# Appendix: Linear-parabolic growth of a base-poisoned skin in a chemically amplified resist

## A.1 Premises and conventions

An exposed resist waits for its bake in air that carries an amine or another volatile base. The base dissolves in the film and neutralises the photogenerated acid from the top down. The resulting acid-free layer is called the poisoned skin, and its depth is derived here as a function of the delay.

The coordinate $x$ runs from the resist surface into the film, and the time $t$ runs from the end of exposure. All concentrations are number densities, and fluxes count as positive into the film. The model has six premises.

1. **Initial state.** The exposed region is laterally uniform, so transport is one-dimensional. At $t=0$ it contains no base and a uniform density $h_0$ of immobile acid. The film is thicker than the skin at all times considered.
2. **Gas transfer.** The ambient base density $n$ is constant. The flux to the surface is $h_g(n-n_s)$, where $n_s$ is the gas density at the surface and the transfer coefficient $h_g$ is a constant with the dimension of a velocity.
3. **Partition.** The density $c(x,t)$ of free base in the film is in equilibrium with the adjacent gas: $c(0,t)=Kn_s$. The dimensionless coefficient $K$ is thus the ratio of film density to gas density.
4. **Diffusion.** Free base obeys Fick's law with diffusivity $D$.
5. **Neutralisation.** One base molecule removes one acid, instantaneously and irreversibly. The product is inert, and neither species is lost in any other way.
6. **Unchanged matrix.** The temperature is constant, the polymer is not deprotected during the delay, and $K$ and $D$ are constants. In this model, a high-activation-energy resist is one whose deprotection begins with the bake.

## A.2 The moving-boundary problem

By premise 5, free base and acid cannot coexist at one point. A sharp front at $x=s(t)$, with $s(0)=0$, therefore separates the skin from the region that retains the acid density $h_0$ and contains no base. Inside the skin there is no acid to consume the base, so conservation and Fick's law give

$$
\frac{\partial c}{\partial t}=D\frac{\partial^2c}{\partial x^2},\qquad 0<x<s(t). \tag{A1}
$$

At the surface, the flux delivered by the gas equals the flux that diffuses inward. With a subscript $x$ for the depth derivative, premises 2 and 3 give $-Dc_x=h_g(n-c/K)$ at $x=0$. Multiplication by $K/h_g$ turns this into

$$
c(0,t)-\ell\,c_x(0,t)=Kn,\qquad \ell\equiv\frac{KD}{h_g}, \tag{A2}
$$

where $\ell$ is a length.

At the front the free base vanishes. An advance $\delta s$ removes $h_0\,\delta s$ acid molecules per unit area, and an equal number of base molecules must arrive by diffusion. With a dot for the time derivative,

$$
c(s,t)=0,\qquad h_0\dot s=-Dc_x(s,t). \tag{A3}
$$

Equations (A1)–(A3) define the full problem.

## A.3 Quasi-steady solution

The quasi-steady approximation drops the time derivative in (A1), so that the base profile is the steady one for the current position of the front. We write $d(t)$ for the depth obtained in this way and keep $s(t)$ for that of the full problem. Section A.5 bounds their difference.

With $c_{xx}=0$ the profile is linear, and one flux $J$ passes through both the gas and the skin. The gas-side law and Fick's law with $c(d)=0$ read

$$
J=h_g(n-n_s),\qquad J=\frac{DKn_s}{d}.
$$

The first gives $n-n_s=J/h_g$ and the second gives $n_s=Jd/(KD)$. Adding them eliminates the unknown $n_s$:

$$
J=\frac{n}{1/h_g+d/(KD)}=\frac{KDn}{d+\ell}. \tag{A4}
$$

The denominator is a sum of two transport resistances, $1/h_g$ for the gas and $d/(KD)$ for the skin. They are equal at $d=\ell$, and the gas accounts for the fraction $\ell/(d+\ell)$ of their sum. The profile that carries this flux is

$$
c_{\mathrm{qs}}(x;d)=Kn\,\frac{d-x}{d+\ell}. \tag{A5}
$$

The front condition (A3) becomes $h_0\dot d=J$. Inserting (A4) and separating variables gives

$$
(d+\ell)\,\dot d=\frac{KDn}{h_0}.
$$

The left side is the time derivative of $d^2/2+\ell d$. Integrating from $d(0)=0$ and multiplying by 2 yields the linear-parabolic law

$$
\boxed{\,d^2+\frac{2KD}{h_g}\,d=\frac{2KDn}{h_0}\,t\,} \tag{A6}
$$

With the parabolic rate constant $B$ and the time scale $\tau$ defined by

$$
B=\frac{2KDn}{h_0},\qquad \tau=\frac{\ell^2}{B}=\frac{KDh_0}{2h_g^2n},
$$

the law reads $d^2+2\ell d=Bt$. Its non-negative root is

$$
d(t)=\sqrt{\ell^2+Bt}-\ell=\ell\left(\sqrt{1+t/\tau}-1\right). \tag{A7}
$$

## A.4 Limits and scaling

For $t\ll\tau$, expansion of the square root gives

$$
d=vt\left(1-\frac{t}{4\tau}+\dots\right),\qquad v=\frac{B}{2\ell}=\frac{h_gn}{h_0}. \tag{A8}
$$

The initial speed $v$ contains neither $K$ nor $D$. The front is then so close to the surface that $n_s\ll n$, and the gas delivers its maximum flux $h_gn$.

For $t\gg\tau$,

$$
d=\sqrt{Bt}-\ell+O\!\left(\ell\sqrt{\tau/t}\right). \tag{A9}
$$

The leading term is independent of $h_g$, because the skin now provides most of the resistance. The two resistances are equal at $t=3\tau$, as follows from setting $d=\ell$ in (A7). Both terms on the left of (A6) are positive for $t>0$, so $vt$ and $\sqrt{Bt}$ each exceed $d$.

Solving (A6) for the time gives the delay $t_*$ at which the skin reaches a prescribed depth $d_*$:

$$
t_*=\frac{h_0d_*}{h_gn}+\frac{h_0d_*^2}{2KDn}. \tag{A10}
$$

The delay is the sum of a gas-transfer time and a film-diffusion time, both proportional to $h_0/n$. Ambient density and delay thus enter the quasi-steady depth through the product $nt$. The coefficients $K$ and $D$ enter through the product $KD$, so the curve $d(t)$ cannot determine them separately.

## A.5 Error of the quasi-steady approximation

The approximation omits the base that accumulates in the skin. Its effect is controlled by the ratio of the equilibrium density of dissolved base to the acid density,

$$
\varepsilon=\frac{Kn}{h_0}.
$$

Take a classical solution of (A1)–(A3), continuous up to the boundaries, and define the weighted content of free base

$$
M(t)=\int_0^{s}(x+\ell)\,c\,\mathrm dx .
$$

On differentiation the moving upper limit contributes nothing, because $c(s,t)=0$. Using (A1) and integrating by parts,

$$
\dot M=D\int_0^s(x+\ell)\,c_{xx}\,\mathrm dx
=D(s+\ell)\,c_x(s,t)+D\left[c(0,t)-\ell c_x(0,t)\right].
$$

By (A3) the first term is $-h_0(s+\ell)\dot s$, and by (A2) the second is $KDn$. Integration from $s=M=0$ gives

$$
s^2+2\ell s+\frac{2M}{h_0}=Bt. \tag{A11}
$$

This differs from (A6) by the term in $M$, which we now bound.

Let $w$ satisfy $\partial_tw-Dw_{xx}\ge0$ in the skin, with $w=0$ at the front and $w-\ell w_x\ge0$ at the surface. The skin starts with zero thickness, so the weak maximum principle for the diffusion equation places the minimum of $w$ at the front or at the surface. A negative minimum would have to lie at the surface. There it would require $w_x\ge0$ and hence $w-\ell w_x<0$, contrary to the boundary condition. Therefore $w\ge0$.

The choice $w=c$ meets these conditions and gives $c\ge0$. Since $c$ vanishes at the front, $c_x(s,t)\le0$, and (A3) gives $\dot s\ge0$.

Next choose $w=c_{\mathrm{qs}}(x;s)-c$. It vanishes at the front, and $w-\ell w_x=0$ at the surface because both profiles obey (A2). Moreover,

$$
\partial_tw-Dw_{xx}=Kn\,\frac{x+\ell}{(s+\ell)^2}\,\dot s\ge0 .
$$

Hence $0\le c\le c_{\mathrm{qs}}(x;s)$. Multiplying by $x+\ell$ and integrating over the skin gives

$$
0\le\frac{2M}{h_0}\le\frac{\varepsilon s^2(s+3\ell)}{3(s+\ell)}
=\frac{\varepsilon}{3}\,(s^2+2\ell s)\left[1-\frac{2\ell^2}{(s+\ell)(s+2\ell)}\right].
$$

The square bracket lies between 0 and 1. With $q=1+\varepsilon/3$, equation (A11) then implies

$$
s^2+2\ell s\le Bt\le q\,(s^2+2\ell s). \tag{A12}
$$

Now $Bt=d^2+2\ell d$, and this expression increases with $d$. The left inequality therefore gives $s\le d$. Because $q\ge1$, the right side is at most $(qs)^2+2\ell(qs)$, which gives $d\le qs$. Together,

$$
0\le\frac{d-s}{d}\le\frac{\varepsilon}{3+\varepsilon}. \tag{A13}
$$

Under premises 1–6, the law (A6) is thus an upper bound on the skin depth. For $Kn\ll h_0$ its relative error is small throughout the linear regime, the parabolic regime and the transition between them.

## A.6 Numerical illustration

Consider N-methylpyrrolidone vapour at a mole fraction $y$ of 10 ppb over a high-activation-energy resist, in air at a temperature $T$ of 295 K and a pressure $p$ of 101325 Pa. The vapour is assumed to act as the base of premise 5. The ideal-gas law, $n=yp/(k_BT)$, gives a density of 2.49 × 10¹¹ cm⁻³.

The following parameters are assumed, and the results belong to this model film rather than to a particular resist.

| Assumed parameter | Value |
|---|---|
| Gas transfer coefficient $h_g$ | 0.5 cm/s |
| Partition coefficient $K$ | 10⁶ |
| Base diffusivity $D$ | 10⁻¹² cm²/s |
| Acid density $h_0$ | 2 × 10¹⁹ cm⁻³ |
| Film thickness | 200 nm |
| Tolerated skin depth $d_*$ | 5 nm |

The length $\ell$ is then 20 nm, the initial speed $v$ is 0.0622 nm/s, and the parabolic constant $B$ is 2.49 nm²/s. The time scale $\tau$ is 161 s, so the two resistances become equal after 482 s. The ratio $\varepsilon$ is 0.0124, and by (A13) the relative error of the quasi-steady depth is at most 0.41 %.

Equation (A7) gives the depths below, listed with the two limiting forms and the gas share of the resistance.

| Delay (s) | $d$ (nm) | $vt$ (nm) | $\sqrt{Bt}$ (nm) | $\ell/(d+\ell)$ |
|---|---|---|---|---|
| 30 | 1.79 | 1.87 | 8.64 | 0.92 |
| 120 | 6.43 | 7.46 | 17.3 | 0.76 |
| 600 | 23.5 | 37.3 | 38.6 | 0.46 |
| 3600 | 76.7 | 224 | 94.6 | 0.21 |

Every depth $d$ in the table is less than the film thickness, as premise 1 requires.

Compared with its two limiting forms $vt$ and $\sqrt{Bt}$, the depth $d(t)$ of (A7) is smaller at every delay, as the logarithmic plot shows for the model film with $\ell$ = 20 nm and $B$ = 2.49 nm²/s. It follows $vt$ at short delays and approaches $\sqrt{Bt}$ only slowly at long ones. The marked lines cross where the two resistances are equal, at $d=\ell$ and $t=3\tau$ = 482 s, and there both limiting forms clearly overestimate the depth.

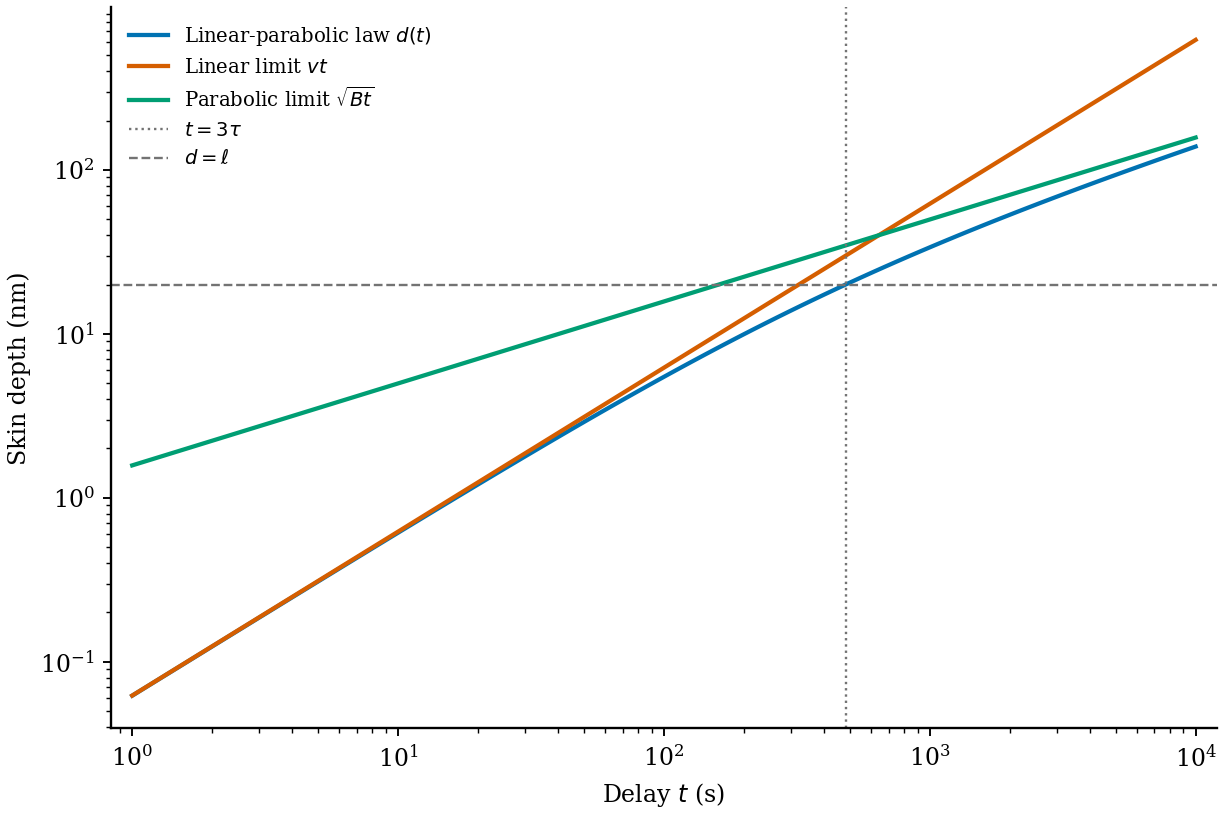

By (A10), the skin reaches the tolerated depth after 90.4 s, of which 80.4 s is gas-transfer time and 10.0 s is film-diffusion time. Gas transfer is the larger contribution because $d_*<2\ell$. A tenfold reduction of $D$ therefore extends the permitted delay of the model film to 181 s, whereas a tenfold reduction of the ambient base density extends it to 904 s.